QUESTION: Does a small ripple on a plated surface decay, grow or oscillate when the catalyst is conserved?

I am modelling electroplating on a copper seed. The seed has a faint roughness of wavelength 50 nm. An adsorbed accelerator covers a small fraction θ of the surface sites, and in my model the local growth speed v depends on θ and on nothing else. The accelerator floats on the moving surface: none of it arrives, leaves, is buried or diffuses.

A valley loses area as it fills, so its accelerator becomes more concentrated and the valley grows faster. That suggests levelling. But the extra accelerator is still there when the surface has become flat. What happens to the ripple then, and on what time scale?

ANSWER

The ripple overshoots the flat state and oscillates. If v > 0, θ > 0 and dv/dθ > 0 in the flat state, a small ripple of wavenumber k has the angular frequency

ω = k √(v θ dv/dθ),

with all three factors under the root taken in the flat state. To first order in the ripple amplitude there is no damping. The derivation follows.

1. Premises and conventions

The surface is the graph y = h(x,t), uniform in the third direction. The deposit lies below it, and growth is upward. Subscripts x and t denote partial derivatives. I write

q = √(1 + hₓ²),

so that a surface element above dx has length q dx. The premises are these.

(a) Each surface element moves along its own normal with speed v(θ), where v is a smooth function of the local coverage.

(b) The number of sites per unit area is constant, so the amount of catalyst on an element is proportional to θ times its area.

(c) Catalyst stays on its surface element. There is no adsorption, desorption, burial or surface diffusion.

(d) The unperturbed surface is flat, with uniform coverage θ₀ > 0 and speed v₀ = v(θ₀) > 0. The slope of the growth law there is g = dv/dθ at θ₀. Since θ is a pure number, g has the unit of a speed.

(e) The ripple is small: terms of second order in its amplitude are dropped.

A flat surface keeps its area as it rises. By (c) its coverage then stays at θ₀, and by (a) its speed stays at v₀. The unperturbed state is therefore h = v₀t, θ = θ₀ at all times, and the ripple is a perturbation of a steady motion.

2. How the shape moves

The upward unit normal is (−hₓ, 1)/q. A marker fixed to a surface element, at position (X(t), Y(t)), therefore has the velocity components

dX/dt = −v hₓ/q,  dY/dt = v/q.

The marker stays on the surface, so Y(t) = h(X(t),t). Differentiating this gives

dY/dt = hₜ + hₓ dX/dt.

Solving for hₜ and inserting the two components,

hₜ = v/q + v hₓ²/q = v (1 + hₓ²)/q = v q.  (1)

3. How the coverage moves

Take two markers at X₁(t) and X₂(t). By (b) and (c) the catalyst between them is constant:

d/dt ∫ θ q dx = 0, integrated from X₁(t) to X₂(t).

The limits move with the horizontal velocity u = −v hₓ/q. Leibniz's rule turns the statement into

∫ [(θq)ₜ + (θqu)ₓ] dx = 0.

The two markers may be chosen anywhere, so the continuous integrand itself must vanish. With qu = −v hₓ this gives

(θq)ₜ = (θ v hₓ)ₓ.  (2)

Equation (2) can be tested on a shape whose answer is known beforehand. Let the surface be the upper part of a cylinder of radius R(t) that grows outward with uniform speed, dR/dt = v. Its area is proportional to R, so conservation requires θ = Q/R with constant Q. Here h = √(R² − x²), hence hₓ = −x/√(R² − x²) and q = R/√(R² − x²). The left side of (2) is

∂/∂t [Q/√(R² − x²)] = −Q R v/(R² − x²)^(3/2).

The right side is

∂/∂x [−Q v x/(R √(R² − x²))] = −Q R v/(R² − x²)^(3/2).

The sides agree, including the sign: a growing bump dilutes its catalyst.

4. The same law in terms of curvature

Equation (2) mixes the change of coverage with the change of slope. To separate them, expand the left side as qθₜ + θqₜ. From the definition of q and from (1),

qₜ = hₓ hₓₜ/q = hₓ (vq)ₓ/q.

Therefore

q θₜ = (θ v hₓ)ₓ − θ hₓ (vq)ₓ/q.

Expanding both terms on the right gives

q θₜ = v hₓ θₓ + θ hₓ vₓ + θ v hₓₓ − θ hₓ vₓ − θ v hₓ qₓ/q.

The two terms with vₓ cancel. In the last term qₓ = hₓhₓₓ/q, so the terms with hₓₓ combine to θ v hₓₓ (1 − hₓ²/q²) = θ v hₓₓ/q². Division by q leaves

θₜ = (v hₓ/q) θₓ + θ v κ,  κ = hₓₓ/q³.  (3)

Here κ is the curvature, counted positive in a valley. The first term on the right accounts for the sideways motion of the markers. Moving it to the left gives θₜ + uθₓ, which is the rate of change seen by a marker. For a marker, then,

dθ/dt = θ v κ.

Coverage rises on a valley floor and falls on a crest, in proportion to the growth speed and the curvature. This is the coupling from shape to coverage. The coupling from coverage back to shape is v(θ) in equation (1).

5. Small ripples

Write

h = v₀t + εη(x,t),  θ = θ₀ + εφ(x,t),

where ε is a small bookkeeping parameter. The slope is hₓ = εηₓ, so q = 1 + O(ε²). The growth law expands as v = v₀ + εgφ + O(ε²).

Insert these in (1). The terms without ε give v₀ = v₀. The terms of first order give

ηₜ = g φ.  (4)

Now insert them in (2). On the left, θq = θ₀ + εφ + O(ε²). On the right, hₓ is already of first order, so θ and v are replaced by θ₀ and v₀. The terms of first order are

φₜ = θ₀ v₀ ηₓₓ.  (5)

Differentiate (4) with respect to time and use (5):

ηₜₜ = c² ηₓₓ,  c² = v₀ θ₀ g.  (6)

For g > 0 this is the wave equation with speed c = √(v₀θ₀g). The second time derivative comes from two first-order processes in series: shape changes coverage, and coverage changes shape. No inertia has been assumed.

6. The ripple as an oscillator

Let

η = a(t) cos kx,  φ = b(t) cos kx,  k = 2π/λ.

Two x-derivatives of cos kx give −k² cos kx, so (4) and (5) become

da/dt = g b,  db/dt = −θ₀ v₀ k² a.  (7)

Eliminating b gives d²a/dt² = −ω²a, with

ω = k √(v₀ θ₀ g).  (8)

This is the stated frequency. With initial values a₀ and b₀, the solution of (7) is

a(t) = a₀ cos ωt + (g b₀/ω) sin ωt,
b(t) = b₀ cos ωt − (ω a₀/g) sin ωt.  (9)

To verify it, differentiate the first line: the result is g times the second line. Differentiating the second line gives −(ω²/g) a, which equals −θ₀v₀k²a by (8). Since (7) is a linear system with constant coefficients, its solution for given a₀ and b₀ is unique.

The absence of damping can also be read from a conserved quantity. Define

J = ω² a² + g² b².

From (7),

dJ/dt = 2ω² a g b − 2g² b θ₀ v₀ k² a = 2 a b g (ω² − g θ₀ v₀ k²) = 0.

A ripple that returns to b = 0 therefore has the same |a| as at its previous passage through b = 0.

7. One cycle, step by step

Start with a rippled surface and uniform coverage: a₀ > 0 and b₀ = 0. There is a crest at x = 0 and a valley at x = π/k. The period is T = 2π/ω.

• From t = 0 to T/4, area is lost in the valley and gained on the crest. The valley becomes richer in catalyst and grows faster than the crest, so the height difference shrinks.

• At t = T/4 the surface is flat, a = 0. The coverage contrast is then at its maximum, because b = −ωa₀/g. The former valley holds the excess.

• From T/4 to T/2 the former valley still grows faster and becomes a crest. Its surface now stretches, which dilutes the excess.

• At t = T/2 the coverage is uniform again and the ripple is inverted, a = −a₀.

• The second half repeats the first with the signs reversed.

This resolves the conflict in the question. The accumulated catalyst levels the valley, and the same catalyst carries the surface past the flat state.

The deposit thickness at the first flattening is

d = v₀T/4 = (λ/4) √(v₀/(θ₀g)).  (10)

It is proportional to the wavelength, so shorter ripples become flat first. A rough surface containing several wavelengths has a separate flattening time λ/(4c) for each of them.

8. What the sign of dv/dθ decides

The frequency is real because g > 0. If instead g = −G with G > 0, the wave equation becomes ηₜₜ = −v₀θ₀G ηₓₓ, and (7) has solutions proportional to exp(±σt) with

σ = k √(v₀ θ₀ G).

Starting from uniform coverage, a(t) = a₀ cosh σt: the ripple grows. In this case the adsorbate is an inhibitor. It collects in valleys and slows them down.

If g = 0, equation (7) gives constant a and b(t) = b₀ − θ₀v₀k²a₀t. The shape then keeps its first-order amplitude while the coverage contrast drifts linearly. Conservation alone thus does not produce an oscillation; the growth speed must also rise with coverage.

9. Why the no-diffusion premise matters

Suppose that the catalyst did diffuse along the surface with a constant diffusivity D. To first order, Fick's law adds Dφₓₓ to the right side of (5). For the ripple this means

db/dt = −θ₀ v₀ k² a − D k² b,

while da/dt = gb is unchanged. A trial solution exp(zt) satisfies

z² + D k² z + ω² = 0.

For Dk² < 2ω its roots are

z = −Dk²/2 ± i √(ω² − D²k⁴/4).

The real part is negative, so the oscillation decays at the rate Dk²/2. Setting D = 0, as premise (c) does, restores z = ±iω.

10. Low coverage

To put numbers in, a growth law is needed. Take the linear law

v(θ) = v_b + gθ,

where v_b > 0 is the speed without catalyst and g is constant. Then v₀ = v_b + gθ₀, and (8) becomes

ω = k √((v_b + gθ₀) gθ₀).  (11)

As θ₀ tends to zero, ω/√θ₀ tends to k√(v_b g). The frequency therefore falls as the square root of the coverage in this limit, and the oscillation becomes slow.

Low coverage also tightens the condition for a small ripple. A ripple that starts with uniform coverage reaches the relative coverage change

|b|ₘₐₓ/θ₀ = ωa₀/(gθ₀) = k a₀ √(v₀/(θ₀g)) = k a₀ √(1 + v_b/(gθ₀)).  (12)

This exceeds the maximum slope ka₀ of the initial ripple. A gentle slope is thus not sufficient: the right side of (12) must also be small compared with 1.

11. Numbers for the seed

Consider a model copper seed with ripple wavelength λ = 50 nm, initial amplitude a₀ = 0.5 nm and uniform initial coverage θ₀ = 0.05. I assume a catalyst-free growth speed v_b = 1 nm/s and a slope g = 20 nm/s per unit coverage. The results belong to this model and rest on these two assumed parameters.

The speed of the flat surface is

v₀ = 1 + 20 × 0.05 = 2 nm/s.

The wavenumber is k = 2π/λ = 0.126 nm⁻¹, and the wave speed is

c = √(v₀θ₀g) = 1.41 nm/s.

Equation (8) then gives

ω = kc = 0.178 rad/s,  T = 2π/ω = 35.4 s.

The surface is first flat after T/4 = 8.84 s, when a thickness d = 17.7 nm has been deposited. At that moment the coverage is 0.0544 over the former valleys and 0.0456 over the former crests. The corresponding growth speeds are 2.09 nm/s and 1.91 nm/s, so the surface does not stay flat. After T/2 = 17.7 s the ripple is inverted and has its initial amplitude again.

The height amplitude a passes through zero at T/4, just when the coverage amplitude b is at its negative extreme; at T/2 the coverage is uniform and the ripple is inverted. The curves show a and b from (9), each divided by its maximum magnitude, over about one period for λ = 50 nm, θ₀ = 0.05, v_b = 1 nm/s and g = 20 nm/s, starting from uniform coverage.

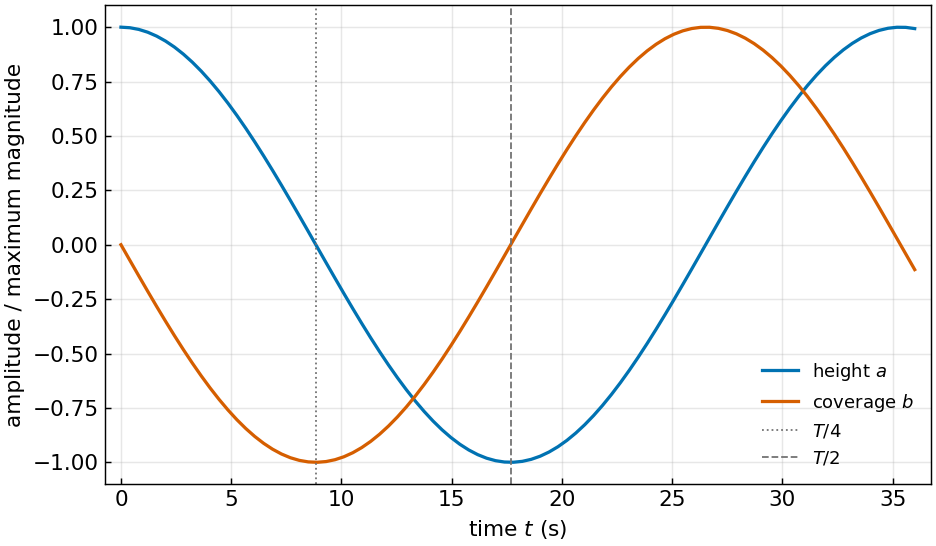

The two measures of smallness are ka₀ = 0.0628 for the slope and, from (12), 0.0889 for the relative coverage change. Both are below one tenth.

So the answer for your model is a ripple that reverses every 17.7 s. Stopping the deposition at the first flattening, after 17.7 nm of growth, leaves this ripple level to first order; continuing brings it back upside down.